# Why does the carbon-depleted layer stop growing while a porous low-k film is etched?

I am modelling a cryogenic etch of a porous, carbon-containing low-k film. Its surface recedes at a constant speed $V$. Radicals also diffuse down the pores and strip carbon groups from the film, so that a sharp carbon-loss front runs ahead of the surface. Etch products have condensed on the pore walls. How thick is the damaged layer between surface and front once it is steady, with and without recombination of the radicals on the walls? And where does the condensate enter?

## Answer

The layer is steady when the front advances as fast as the surface recedes. Its thickness is then

$$x_s=L\,\operatorname{arcsinh}\!\left(\frac{D n_0}{m N L V}\right),$$

which becomes $x_0=Dn_0/(mNV)$ without recombination. The condensate enters through the diffusivity $D$ and the recombination length $L$.

### Premises and conventions

Depth $z$ is measured from the moving surface into the film, and the front is at $z=x(t)$.

1. The radical density $n$ counts radicals per volume of open pore. Its value just inside the surface, $n_0$, is constant.
2. The flux per total film area is $J=-D\,\partial n/\partial z$. The effective diffusivity $D$ thus includes the open pore fraction $\phi$ and the winding of the pores.
3. Wall recombination removes $kn$ radicals per film volume and time. I define $L=\sqrt{D/k}$.
4. The intact film holds $N$ removable carbon groups per film volume, and removing one group consumes $m$ radicals.
5. Reaction at the front is so fast that $n(x)=0$. Behind the front no removable groups remain.
6. $V$, $D$, $k$ and $\phi$ are constant throughout the damaged layer.

### Step 1: the radical balance

At a fixed point of the film, storage equals diffusion minus recombination. The coordinate $z$ moves with the surface, so the time derivative at a fixed film point is $\partial_t-V\partial_z$. Hence

$$\phi\left(\frac{\partial n}{\partial t}-V\frac{\partial n}{\partial z}\right)=D\frac{\partial^2 n}{\partial z^2}-kn .$$

To see when the left side may be dropped, set $u=n/n_0$, $\zeta=z/x_0$ and $\theta=Vt/x_0$, with $x_0=Dn_0/(mNV)$. Multiplying the balance by $x_0^2/(Dn_0)$ gives

$$\varepsilon\left(\frac{\partial u}{\partial\theta}-\frac{\partial u}{\partial\zeta}\right)=\frac{\partial^2u}{\partial\zeta^2}-\lambda^2u,\qquad \varepsilon=\frac{\phi Vx_0}{D}=\frac{\phi n_0}{mN},\quad \lambda=\frac{x_0}{L}.$$

The parameter $\varepsilon$ compares the radicals stored in the pores with the radicals needed to strip the same volume of film. The quasi-steady approximation is the leading order for $\varepsilon\to0$ at fixed $\lambda$:

$$\frac{d^2n}{dz^2}=\frac{n}{L^2},\qquad n(0)=n_0,\qquad n(x)=0 .$$

### Step 2: the profile and the flux at the front

The general solution that vanishes at $z=x$ is $A\sinh[(x-z)/L]$. The condition at the surface fixes $A=n_0/\sinh(x/L)$, so

$$n(z)=n_0\,\frac{\sinh[(x-z)/L]}{\sinh(x/L)} .$$

Differentiation gives

$$J(z)=\frac{Dn_0}{L}\,\frac{\cosh[(x-z)/L]}{\sinh(x/L)},\qquad J(x)=\frac{Dn_0}{L\sinh(x/L)} .$$

The flux entering at the surface is $J(0)=(Dn_0/L)\coth(x/L)$. The fraction of entering radicals that reaches the front is therefore

$$\frac{J(x)}{J(0)}=\frac1{\cosh(x/L)},$$

and the rest recombines on the way.

### Step 3: the motion of the front

Relative to the intact film, the front advances at $V+dx/dt$: the surface recedes at $V$, and the layer grows at $dx/dt$. Per unit area and time the front strips $N(V+dx/dt)$ groups and consumes $m$ radicals for each. Since $n=0$ at the front, its motion sweeps up no additional stored radicals. The balance is

$$mN\left(V+\frac{dx}{dt}\right)=\frac{Dn_0}{L\sinh(x/L)} .$$

Setting $dx/dt=0$ gives

$$\sinh\frac{x_s}{L}=\frac{Dn_0}{mNLV}=\frac{x_0}{L}.$$

The hyperbolic sine is strictly increasing, so there is one positive solution:

$$\boxed{x_s=L\,\operatorname{arcsinh}\!\left(\frac{Dn_0}{mNLV}\right)}$$

### Step 4: why the layer approaches this thickness

With the steady condition inserted, the front equation reads

$$\frac{dx}{dt}=V\left[\frac{\sinh(x_s/L)}{\sinh(x/L)}-1\right].$$

The right side is positive for $0<x<x_s$ and negative for $x>x_s$. A thin layer grows and a thick one shrinks, so the steady thickness is stable.

For a small deviation $\delta=x-x_s$, linearisation gives

$$\frac{d\delta}{dt}=-\frac{V}{L}\coth\!\left(\frac{x_s}{L}\right)\delta,\qquad t_r=\frac LV\tanh\frac{x_s}{L},$$

where $t_r$ is the time in which the deviation falls by a factor $e$.

### Step 5: the two limits

**No recombination.** As $k\to0$, $L\to\infty$. Because $\operatorname{arcsinh}q/q\to1$ for $q\to0$,

$$x_s\to x_0=\frac{Dn_0}{mNV}.$$

The same result follows directly from a linear profile, whose flux is $Dn_0/x$. Doubling $V$ then halves the thickness.

**Strong recombination.** For $x_0/L\to\infty$, the identity $\operatorname{arcsinh}q=\ln(q+\sqrt{1+q^2})$ gives

$$x_s\simeq L\ln\frac{2x_0}{L}.$$

Doubling $V$ now subtracts $L\ln2$ from the thickness.

### Step 6: where the condensate enters

Consider a porous film of total pore fraction $p$, whose pores are long circular tubes of radius $r_p$. Condensed products coat their walls evenly and fill a fraction $s$ of the pore volume. The open cross-section shrinks by the factor $1-s$, so

$$r=r_p\sqrt{1-s},\qquad \phi=p(1-s).$$

Let the radicals collide with the walls rather than with each other and leave the walls diffusely. Knudsen's law for a long tube then gives the diffusivity $\tfrac23r\bar v$, with $\bar v=\sqrt{8k_BT/(\pi M)}$ for radicals of mass $M$ at temperature $T$.

Let a tube have length $\ell$ per unit depth. The density gradient along it is smaller than that along $z$ by the factor $\ell$. The open tube cross-section per film area is $\phi/\ell$. With $\tau=\ell^2$, the effective diffusivity is

$$D=\frac{2\phi r\bar v}{3\tau}.$$

The open wall area per film volume is $2\phi/r$. Each unit of wall area receives $n\bar v/4$ radicals per unit time, and a small fraction $\gamma$ of them recombines. The density is taken as uniform across each tube. Thus

$$k=\gamma\,\frac{\bar v}{4}\,\frac{2\phi}{r}=\frac{\gamma\phi\bar v}{2r},\qquad L=\sqrt{\frac Dk}=\frac{2r}{\sqrt{3\gamma\tau}} .$$

The condensate is taken to act on the radicals through $r$, $\phi$ and $\gamma$ alone. At fixed $n_0$, $V$, $T$, $\gamma$ and $\tau$, the expressions imply $D\propto(1-s)^{3/2}$ and $L\propto(1-s)^{1/2}$. If $x_{0,e}$ and $L_e$ denote $x_0$ and $L$ for empty pores, then

$$x_s(s)=L_e\sqrt{1-s}\;\operatorname{arcsinh}\!\left[(1-s)\frac{x_{0,e}}{L_e}\right].$$

Both factors decrease with $s$, so within this model more condensate means a thinner damaged layer.

### Numerical illustration

Take a model low-k film etched at 170 K with a surface speed of 1.5 nm/s. The radicals are oxygen atoms with $M=$ 16 amu. The other inputs are assumed model parameters:

| Assumed parameter | Value |
|---|---|
| Radical density $n_0$ | 3 × 10¹³ cm$^{-3}$ |
| Removable carbon groups $N$ | 5 × 10²¹ cm$^{-3}$ |
| Radicals consumed per group $m$ | 3 |
| Total pore fraction $p$ | 0.3 |
| Pore radius without condensate $r_p$ | 1 nm |
| Filled fraction of pore volume $s$ | 0.5 |
| Path factor $\tau$ | 3 |
| Recombination probability $\gamma$ | 0.01 |

The calculation then runs as follows.

- The open pore radius is $r=$ 0.707 nm, and the open pore fraction is $\phi=$ 0.150.
- The mean speed is $\bar v=$ 474 m/s, which gives $D=$ 1.12 × 10⁻⁸ m$^2$/s.
- The recombination length is $L=$ 4.71 nm.
- Without recombination the thickness would be $x_0=$ 14.9 nm, so $x_0/L=$ 3.16.
- With recombination,

$$x_s=L\,\operatorname{arcsinh}(x_0/L),$$

which is **8.81 nm**.

At this thickness a fraction 0.302 of the entering radicals reaches the front. Small deviations decay with $t_r=$ 3.00 s.

The storage parameter is $\varepsilon=$ 3.00 × 10⁻¹⁰. Its effect can be checked by keeping the surface-motion term in the steady balance. With $X=x_s/x_0$ and $Q=\sqrt{\lambda^2+\varepsilon^2/4}$, the solution is

$$u(\zeta)=e^{-\varepsilon\zeta/2}\frac{\sinh[Q(X-\zeta)]}{\sinh(QX)},$$

and the front condition $-u'(X)=1$ becomes

$$\frac{Q\,e^{-\varepsilon X/2}}{\sinh(QX)}=1.$$

Its numerical root agrees with the quasi-steady thickness to within one part in a million.

For empty pores, with all other inputs unchanged, the same formulas give $x_s=$ 17.0 nm. In this model the condensate therefore reduces the steady damage thickness by a factor of 1.93.

The damaged layer becomes thinner as condensate fills the pores, and the gap between the thicknesses without and with recombination narrows from its value for empty pores, where they are 42.2 nm and 17.0 nm. The curves show $x_0$ and $x_s$ against the filled fraction $s$ at $V=$ 1.5 nm/s, $T=$ 170 K and $\gamma=$ 0.01, with the other inputs fixed at the values above.

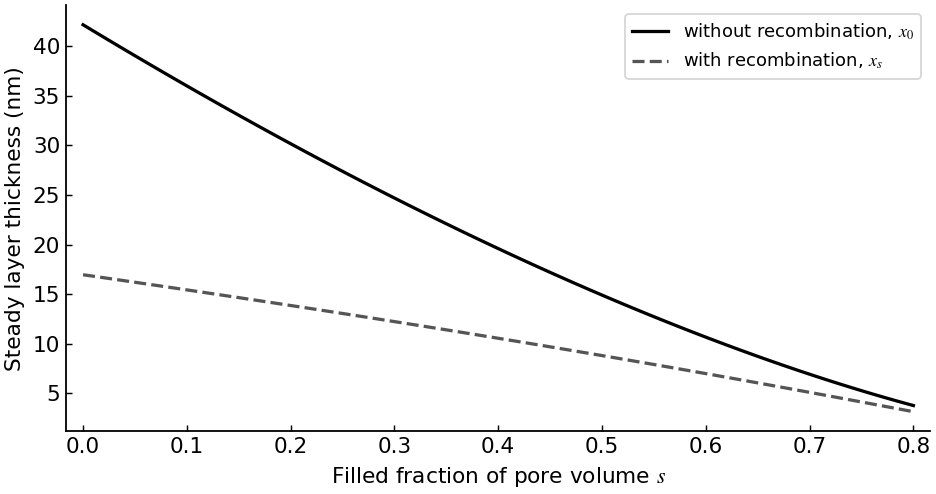

